Transient nucleation in a GeTe cell during a 10 ns pulse

PROBLEM

A model GeTe memory cell is amorphous and contains no crystalline clusters near the critical size. At t = 0 a rectangular heating pulse brings it to a uniform temperature T, which holds until the pulse ends at t = tₚ.

Given:
• temperature T = 700 K
• pulse length tₚ = 10 ns
• cell: a cube of edge 50 nm

Assumed model parameters:
• nucleation barrier W* = 0.9 eV
• critical size n* = 20 atoms
• attachment rate at the critical size β* = 10¹⁰ s⁻¹
• density of nucleation sites C₀ = 3.5 × 10²⁸ m⁻³

Find (a) the time constant τ and the incubation time θ, (b) the nucleation rate at the end of the pulse, relative to its steady value, and (c) the expected number of nuclei formed during the pulse.

Take the amorphous volume available for nucleation as constant.

SOLUTION

1. Barrier and steady rate

Let f(n,t) be the density of clusters of n atoms and C(n) = C₀ exp(−W(n)/kT) their equilibrium density. The flux along the size axis is

j = −β C ∂(f/C)/∂n.

For a compact cluster, W = −nΔμ + a n^(2/3), where Δμ is the driving energy per atom and a n^(2/3) is the interface energy. The condition W′(n*) = 0 gives W* = n*Δμ/2 and W″(n*) = −2W*/(3n*²). Define the Zeldovich factor by Z² = −W″(n*)/(2πkT). Then

Z = (1/n*) √(W*/(3πkT)).

With kT = 0.0603 eV, Z = 0.0629.

Near the top, W ≈ W* − πkTZ²(n − n*)². In the steady state j is constant, and f/C falls from 1 to 0 across the barrier. Dividing j by βC, with β = β*, and integrating over this parabola gives

Jₛ = Zβ*C*, with C* = C₀ exp(−W*/kT).

Here C* = 1.16 × 10²² m⁻³ and Jₛ = 7.30 × 10³⁰ m⁻³ s⁻¹.

2. Transient rate

The parabola lies within kT of its top over a width

Δ = 2/(√π Z) = 17.9 atoms.

The model replaces this region by a flat plateau with constant β* and constant equilibrium density Cₚ. Let x run from 0 at its lower edge to Δ at its upper edge. Then y = f/Cₚ obeys

∂y/∂t = β* ∂²y/∂x².

Clusters below the plateau are taken to equilibrate at once, so y(0,t) = 1. Those beyond it grow away, so y(Δ,t) = 0. Initially y = 0 inside. Subtracting the steady profile 1 − x/Δ and expanding the remainder in sines gives

y = 1 − x/Δ − Σ (2/(mπ)) sin(mπx/Δ) exp(−m²t/τ),

τ = Δ²/(π²β*) = 4/(π³β*Z²),

where every sum runs over m ≥ 1. The flux is −β*Cₚ ∂y/∂x. Choosing Cₚ = ZΔC* makes its steady value equal to Jₛ. A cluster counts as a nucleus when it crosses the upper edge, x = Δ, where cos(mπ) = (−1)ᵐ. Hence, for t > 0,

J(t) = Jₛ [1 + 2 Σ (−1)ᵐ exp(−m²t/τ)].

3. Number of nuclei

Integrate from 0 to t and use Σ (−1)ᵐ/m² = −π²/12. The number per volume is

N(t) = Jₛ [t − π²τ/6 − 2τ Σ ((−1)ᵐ/m²) exp(−m²t/τ)].

The last sum vanishes at long times, so N(t) approaches the line Jₛ(t − θ), with incubation time θ = π²τ/6.

The counting convention matters: at the critical size itself, x = Δ/2, the same solution gives a lag of π²τ/24, a quarter of θ.

4. Numbers

(a) τ = 4/(π³ × 10¹⁰ s⁻¹ × 0.0629²) = 3.26 ns, and θ = 5.36 ns.

(b) At the end of the pulse tₚ/τ = 3.07, so J(tₚ)/Jₛ = 0.907.

(c) The volume is V = (50 nm)³ = 1.25 × 10⁻²² m³, and VJₛ = 0.912 ns⁻¹. The bracket in N(tₚ) is an effective nucleation time:

10 ns − 5.36 ns + 0.303 ns = 4.94 ns.

The expected number is therefore

VN(tₚ) = 0.912 ns⁻¹ × 4.94 ns = 4.51 nuclei.

Using the steady rate from t = 0 would give VJₛtₚ = 9.12 nuclei, larger by a factor of 2.02. The final rate is 90.7 % of Jₛ, but the count is only 49.4 % of the steady estimate, because the count retains the deficit from the start of the pulse.

The expected number of nuclei stays close to zero at first, then rises and merges with the delayed line VJₛ(tₚ − θ), which runs parallel to the steady estimate and starts at θ = 5.36 ns. The numbers are plotted against the pulse length tₚ, with the temperature held at 700 K, the cube edge at 50 nm and the model parameters at their assumed values.

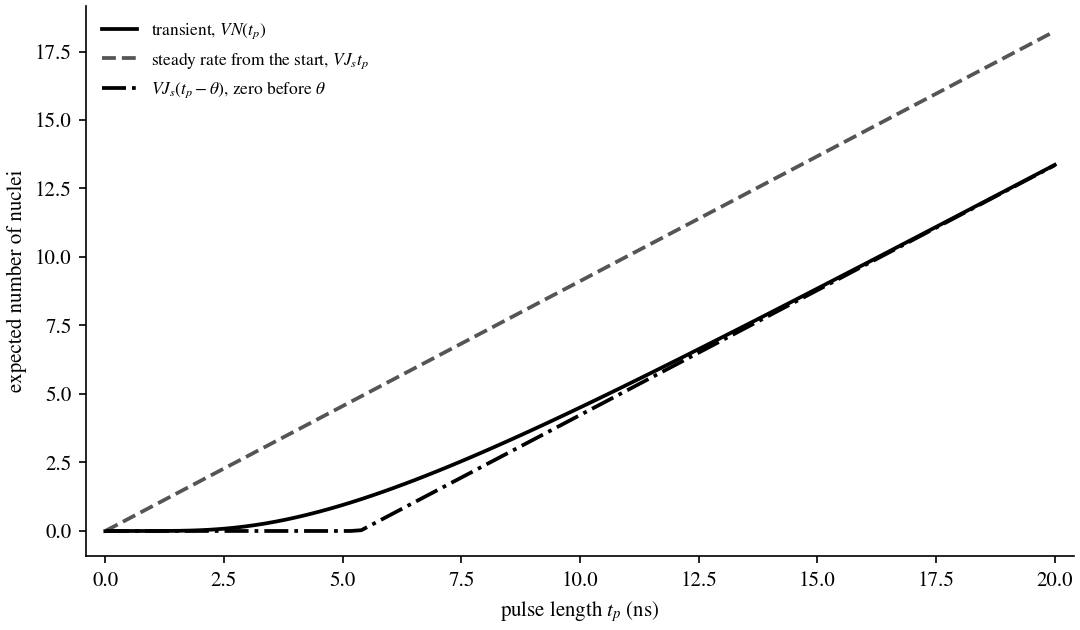

